# How does the amorphous fraction respond when one implant condition changes?

**Question.** I am modelling Si implantation into GaAs at 80 K with the Gibbons overlap law. A point turns amorphous at its second hit, so $m=1$. My dose is 5 × 10¹² cm$^{-2}$, and I assume a damage-zone area of 4 nm$^2$ per ion. What happens to the amorphous fraction if I change one thing at a time?

1. The dose is doubled.
2. The zone area shrinks to 0.8 times its value.
3. Three hits are needed instead of two.
4. The implant is interrupted at half dose by a warm pause that heals every point hit once but leaves amorphous points amorphous.

Can I see the sign and rough size before computing anything?

---

**Answer.** Yes. Count the hits per point, and ask which points change sides.

## The law

Let $\Phi$ be the number of ions per unit area, $A$ the zone area and $f_m$ the expected amorphous fraction of a thin layer. The premises are:

- ions land independently and uniformly;
- every ion has the same $A$;
- damage is kept between hits, except in the warm pause of change 4.

Temperature does not appear explicitly. In this model, the 80 K condition enters through the assumption that damage is kept.

The number of hits on a point is then Poisson distributed with mean $x=A\Phi$. Amorphisation needs at least $m+1$ hits, so

$$f_m(x)=1-e^{-x}\sum_{k=0}^{m}\frac{x^k}{k!}.$$

On differentiation the sum telescopes:

$$f_m'(x)=\frac{x^m e^{-x}}{m!},\qquad f_m''(x)=\frac{x^{m-1}(m-x)e^{-x}}{m!}\quad(m>0).$$

Two consequences follow:

- Since $f_m(0)=0$, integrating the slope at small $x$ gives $f_m\simeq x^{m+1}/(m+1)!$. For $m=1$ this is $x^2/2$.
- For $m>0$ the curve has its inflection at $x=m$. It is convex below that point and concave above it.

Your implant has $x=$ 0.200. The inflection for $m=1$ lies at $\Phi=1/A$, which is 2.50 × 10¹³ cm$^{-2}$, so you are on the convex part.

## Reasoning first

**1. Double the dose: $f$ rises by a factor between 2 and 4.** The doubled dose is still below the inflection, so the second half of it converts more area than the first. That gives more than a factor of 2. For the upper bound, scale the integration variable by a factor $c$:

$$f_1(cx)=\int_0^{cx}s\,e^{-s}\,ds=c^2\int_0^x t\,e^{-ct}\,dt.$$

For $c>1$ the last integral is smaller than $f_1(x)$, so the factor is below $c^2$, here 4.

**2. Shrink the zone: $f$ falls by more than the area does.** Dose and area enter through their product, so the same formula applies with $c=$ 0.8. For $c<1$ the integral exceeds $f_1(x)$, and the new fraction is more than $c^2$ times the old one. Convexity and $f_1(0)=0$ make it less than $c$ times the old one.

**3. Require three hits: $f$ falls strongly.** Points hit exactly twice now stay crystalline. The loss is their share, $x^2e^{-x}/2$, which is the leading term of $f_1$ itself. What remains is

$$f_2=e^{-x}\sum_{k=2}^{\infty}\frac{x}{k+1}\,\frac{x^k}{k!}<\frac{x}{3}\,f_1,$$

because $k+1\ge3$, with strict inequality for the terms beyond $k=2$.

**4. Insert the healing pause: $f$ falls, but by less than half.** A point hit three or more times has at least two hits in one half of the implant, so it still turns amorphous. A point hit exactly twice escapes if the hits fall in different halves, which has probability $1/2$. Therefore

$$f_{\rm pause}=f_1-\frac{x^2e^{-x}}{4}=1-\left(1+\frac{x}{2}\right)^2e^{-x}.$$

The loss is half that of change 3. Since $f_1>x^2e^{-x}/2$, more than half of the original amorphous fraction survives.

## Now the calculation

The last column holds the leading low-dose estimate of the ratio. All values belong to the model with the assumed zone area.

| Condition | Amorphous fraction | Ratio to original | Low-dose ratio |
|---|---:|---:|---:|
| Original | 0.0175 | 1 | 1 |
| Dose doubled | 0.0616 | 3.51 | 4 |
| Smaller zone | 0.0115 | 0.657 | 0.640 |
| Three hits needed | 0.00115 | 0.0655 | 0.0667 |
| Healing pause | 0.00934 | 0.533 | 1/2 |

Each ratio lies on the predicted side of its low-dose value: below it for changes 1 and 3, above it for changes 2 and 4.

The plot below shows the amorphous fraction against the total dose, with $A$ held at 4 nm$^2$ except for the smaller zone, where it is 0.8 times that, and with the healing pause always at half the total dose. Doubling the dose moves you up the original curve from the first vertical line to the second, and the curve steepens on the way. The other three changes move you to a lower curve at the same dose: the smaller zone costs least, the healing pause somewhat more, and the three-hit requirement by far the most.

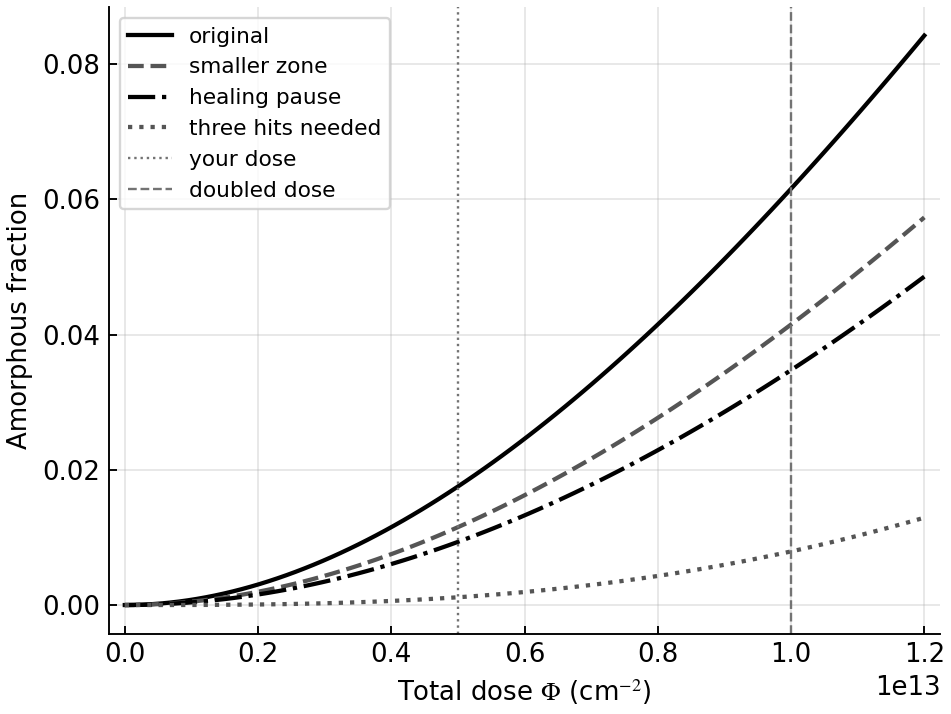

## What happens to the steepest point?

For an uninterrupted implant the steepest growth occurs at $\Phi=m/A$. Doubling the dose moves you along the same curve and leaves this point in place. The smaller zone moves it to 3.12 × 10¹³ cm$^{-2}$. Going from two required hits to three doubles it, to 5.00 × 10¹³ cm$^{-2}$.

So a change of dose or area rescales $x$, with a low-dose effect of power $m+1$, whereas a change in the required number of hits alters the power itself.